# Screening of local supply noise by distributed decoupling

A resistive supply grid with capacitance spread over its area confines the noise of a local load. The six problems below derive the profile of the droop, its decay length and its value at the load, and then apply them to a backside grid.

**Premises.** The grid is wide enough to be treated as unbounded and has sheet resistance $R_s$. Ideal capacitors of capacitance $c$ per area connect it to a return plane at constant potential. Inductance is left out.

**Conventions.** The droop $u=V_0-V$ is the fall of the grid voltage $V$ below its quiet value $V_0$. Load current is positive when it is drawn from the grid. Oscillating quantities are real parts, $u=\mathrm{Re}[U e^{i\omega t}]$, with peak amplitudes. The load amplitude $I$ is real and positive, and $i$ is the imaginary unit. Square roots have a positive real part.

## Problem 1: From mesh to field equation

A square mesh of pitch $p$ has a resistor $R_s$ in each branch and a capacitor $cp^2$ at each node. A load draws the current $jp^2$ from a node. Show that the mesh has sheet resistance $R_s$, and find the equation for $u$ when it varies slowly over one pitch.

**Solution.** For uniform current along one axis, a strip of length $Mp$ and width $Np$ consists of $N$ parallel chains of $M$ resistors. Its resistance is $R_sM/N$, which is $R_s$ times length over width. The sheet resistance is therefore $R_s$.

The current that reaches a node from its four neighbours feeds the capacitor and the load:

$$\sum_{\rm nb}\frac{V_{\rm nb}-V}{R_s}=cp^2\frac{\partial V}{\partial t}+jp^2 .$$

Insert $V=V_0-u$ and change the overall sign:

$$\sum_{\rm nb}\frac{u_{\rm nb}-u}{R_s}=cp^2\frac{\partial u}{\partial t}-jp^2 .$$

Along each axis, Taylor expansion gives $u(x+p)+u(x-p)-2u(x)=p^2\,\partial^2u/\partial x^2+O(p^4)$. Division by $p^2$ and the limit of small pitch lead to

$$\nabla^2u=R_sc\,\frac{\partial u}{\partial t}-R_sj .$$

This is a diffusion equation with diffusivity $1/(R_sc)$ and the load as its source. For one angular frequency $\omega$, with $J$ the amplitude of $j$, it becomes

$$\nabla^2U-\kappa^2U=-R_sJ,\qquad \kappa=\sqrt{i\omega R_sc}.$$

## Problem 2: The decay length of a straight front

The droop is held at amplitude $U_0$ along the line $x=0$, and there is no load at $x>0$. Find the decaying solution. Then find how a finite pitch changes its decay length.

**Solution.** The equation $U''=\kappa^2U$ has the decaying solution $U_0e^{-\kappa x}$. Since $\sqrt{i}=(1+i)/\sqrt2$,

$$\kappa=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2}{\omega R_sc}} .$$

For real $U_0$ the droop in time is

$$u=U_0e^{-x/\delta}\cos(\omega t-x/\delta).$$

The amplitude falls by a factor $e$ over the length $\delta$, and the phase lags by one radian over the same length.

On the mesh, put $U_n=U_0e^{-qnp}$ into the node equation. The neighbours along the front have equal droop and drop out. What remains is

$$2\cosh(qp)-2=\kappa^2p^2,\qquad q=\frac2p\,\mathrm{arsinh}\frac{\kappa p}{2}.$$

The expansion $q=\kappa-\kappa^3p^2/24+\dots$ and $\kappa^3=(-2+2i)/\delta^3$ give

$$\mathrm{Re}\,q=\frac1\delta\left(1+\frac{p^2}{12\delta^2}+\dots\right).$$

The relative correction from the mesh is thus of second order in $p/\delta$.

## Problem 3: The droop around a point load

A current of amplitude $I$ is drawn at the origin. Find $U(r)$, and show where the current comes from.

**Solution.** Away from the origin the radial equation is

$$\frac1r\frac{d}{dr}\left(r\frac{dU}{dr}\right)=\kappa^2U .$$

With $z=\kappa r$, consider the function

$$K_0(z)=\int_0^\infty e^{-z\cosh s}\,ds,\qquad \mathrm{Re}\,z>0 .$$

Differentiation under the integral gives

$$zK_0''+K_0'-zK_0=\int_0^\infty(z\sinh^2s-\cosh s)\,e^{-z\cosh s}ds=-\Big[\sinh s\,e^{-z\cosh s}\Big]_0^\infty=0 .$$

So $K_0(\kappa r)$ solves the radial equation, and it vanishes at large $r$. The second independent solution, the modified Bessel function of the first kind, grows there and is excluded. Hence $U=AK_0(\kappa r)$.

The load fixes $A$. Split $\cosh s=\sinh s+e^{-s}$ in the derivative:

$$-zK_0'(z)=\int_0^\infty z\cosh s\,e^{-z\cosh s}ds=e^{-z}+z\int_0^\infty e^{-s}e^{-z\cosh s}ds .$$

The last integral has modulus below 1, so $-zK_0'(z)\to1$ as $z\to0$. The total current that flows inward through a circle of radius $r$ is $-(2\pi r/R_s)\,dU/dr$. Its limit at the origin is $2\pi A/R_s$, and this must equal $I$. Therefore

$$U(r)=\frac{IR_s}{2\pi}\,K_0\!\left(r\sqrt{i\omega R_sc}\right).$$

With $K_1=-K_0'$, the inward grid current at radius $r$ is

$$I_{\rm grid}(r)=I\,\kappa r\,K_1(\kappa r).$$

It tends to zero at large $r$. The capacitors inside the circle supply the difference $I-I_{\rm grid}(r)$, and the capacitors of the whole grid together supply the full current $I$.

## Problem 4: What decays over the length $\delta$

Find the amplitude of the point-load droop at $r\gg\delta$, with a bound on the error. Compare its fall with that of the straight front.

**Solution.** In the integral for $K_0$ use $\cosh s-1=2\sinh^2(s/2)=y^2$, which gives

$$K_0(z)=\sqrt2\,e^{-z}\int_0^\infty\frac{e^{-zy^2}}{\sqrt{1+y^2/2}}\,dy .$$

Replacing the square root by 1 leaves a Gaussian integral:

$$K_0(z)\simeq\sqrt{\frac{\pi}{2z}}\,e^{-z}.$$

To bound the error, note that $0\le1-(1+y^2/2)^{-1/2}\le y^2/4$. For $z=(1+i)r/\delta$ the modulus of $e^{-zy^2}$ is $e^{-ry^2/\delta}$. The neglected part is then at most

$$\frac{\sqrt2}{4}\,e^{-r/\delta}\int_0^\infty y^2e^{-ry^2/\delta}dy=\frac{\sqrt{2\pi}}{16}\left(\frac{\delta}{r}\right)^{3/2}e^{-r/\delta}.$$

Divided by the modulus of the leading form, this is a relative error of at most $2^{1/4}\delta/(8r)$. The amplitude at large distance is

$$|U(r)|\simeq\frac{IR_s}{2\pi}\sqrt{\frac{\pi\delta}{2\sqrt2\,r}}\;e^{-r/\delta}.$$

So $\delta$ is the decay length of the exponential factor. The factor $r^{-1/2}$ comes on top of it, because the disturbance spreads over growing circles. From $r$ to $r+\delta$ the leading form falls by the factor $e^{-1}\sqrt{r/(r+\delta)}$, which is smaller than $e^{-1}$.

The full function shows the same near the load. From $r=\delta$ to $r=2\delta$ the amplitude falls to 0.267 of its value, while a straight front falls to 0.368.

## Problem 5: The droop at the load itself

$K_0$ diverges at the origin, so a point load has no finite droop at its own position. Spread the current $I$ evenly over a disk of radius $a$ and find the droop at its centre. What does four times the capacitance per area achieve there, and what does it achieve far away?

**Solution.** The field equation is linear, so the contributions of all rings of the disk add:

$$U_c=\frac{R_s}{2\pi}\,\frac{I}{\pi a^2}\int_0^aK_0(\kappa r)\,2\pi r\,dr .$$

The radial equation reads $(zK_0')'=zK_0$. Together with $zK_0'\to-1$ at the origin it gives $\int_0^{z}tK_0(t)\,dt=1-zK_1(z)$, and hence

$$U_c=\frac{IR_s}{2\pi}\;\frac{2\,[1-\kappa aK_1(\kappa a)]}{(\kappa a)^2}.$$

For $a\ll\delta$ use the small-argument form $K_0(z)\simeq-\ln(z/2)-\gamma$, where $\gamma$ is Euler's constant. The mean of $\ln(r/a)$ over the disk is $-1/2$, and $\ln(\kappa a/2)=\ln[a/(\sqrt2\,\delta)]+i\pi/4$. The result is

$$U_c\simeq\frac{IR_s}{2\pi}\left[\ln\frac{\sqrt2\,\delta}{a}+\frac12-\gamma-\frac{i\pi}{4}\right].$$

Four times the capacitance halves $\delta$. At the centre this lowers the real part by the fixed amount $(IR_s/2\pi)\ln2$ and leaves the imaginary part as it is. Far from the load, the leading form of Problem 4 is multiplied by $e^{-r/\delta}/\sqrt2$, where $\delta$ is the original length. Added capacitance thus acts logarithmically at the load and exponentially at a distance.

## Problem 6: A backside grid

A backside grid has a sheet resistance of 0.02 Ω per square and carries 10 fF/µm² of decoupling capacitance. A load oscillates at 3 GHz. Find the decay length, the droop at the load and the droop at several distances. For the load, take an assumed peak amplitude of 20 mA and an assumed disk radius of 50 µm. The mesh has an assumed pitch of 20 µm.

**Solution.** *Decay length.* With $\omega=2\pi f$,

$$\delta=\sqrt{\frac{2}{\omega R_sc}}=\frac{1}{\sqrt{\pi fR_sc}} ,$$

which is 728 µm. For a straight front, the mesh correction $p^2/(12\delta^2)$ is 6.28 × 10⁻⁵, so the mesh hardly changes the decay length at this pitch.

*Droop at the load.* The voltage scale $IR_s/2\pi$ is 63.7 µV. The full disk formula gives a centre droop of amplitude 194 µV, and the logarithmic form gives 194 µV. The droop lags the load current by 14.8 degrees.

*Droop at a distance.* The table treats the load as a point. The last column is the share of the load current that still flows through the grid at that radius, as a ratio of amplitudes.

| $r$ (µm) | $r/\delta$ | $\lvert U\rvert$ (µV) | $\lvert I_{\rm grid}\rvert/I$ |
|---|---|---|---|
| 100 | 0.137 | 122 | 0.986 |
| 500 | 0.686 | 37.7 | 0.788 |
| 1000 | 1.37 | 13.9 | 0.503 |
| 2000 | 2.75 | 2.54 | 0.170 |

At 2000 µm the large-distance form of Problem 4 gives 2.60 µV. Its relative error there is at most 0.0541 by the bound derived above.

*More capacitance.* Four times the capacitance per area shortens the decay length to 364 µm. The centre droop then falls to 0.782 of its former amplitude. The point-load droop at 2000 µm falls to 0.0459 of its former amplitude. In this model the added capacitors protect distant circuits far more than they help the load that makes the noise.

*Lower sheet resistance.* Halving $R_s$ instead halves the voltage scale and lengthens $\delta$ by $\sqrt2$. The centre droop falls to 0.555 of its former amplitude, while the point-load droop at 2000 µm changes by the factor 1.32. This factor is larger than 1: the better conductor lowers the noise at its source and carries more of it to that distance.

The droop falls more steeply with distance when the capacitance is quadrupled, and less steeply when the sheet resistance is halved, so that the curve for half $R_s$ starts below the original one and crosses it between 1000 and 2000 µm. The curves show the point-load amplitude $|U(r)|$ on a logarithmic scale for a load of 20 mA at 3 GHz. Each change is made alone, starting from the original grid with $R_s$ = 0.02 Ω per square and $c$ = 10 fF/µm².

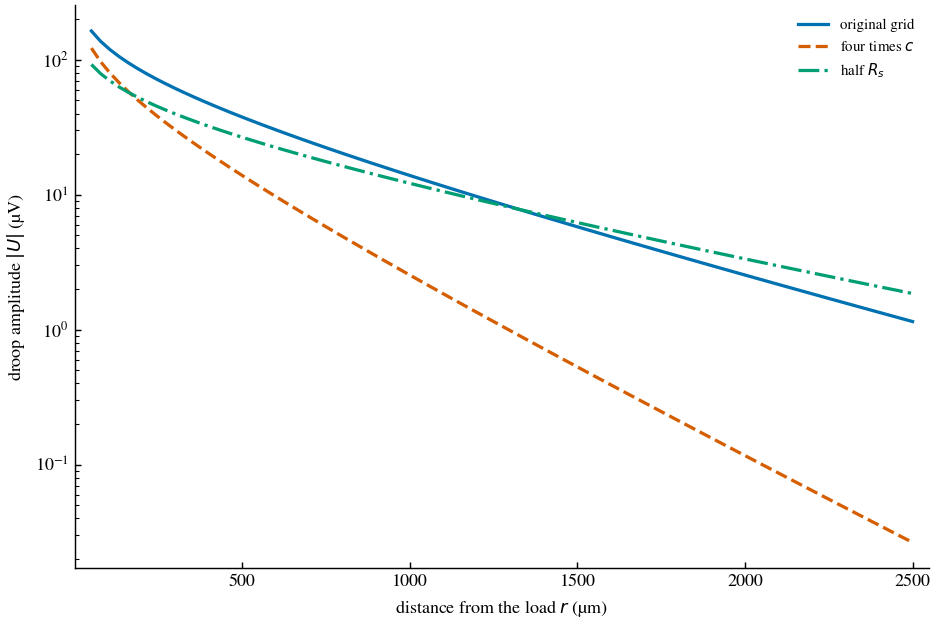

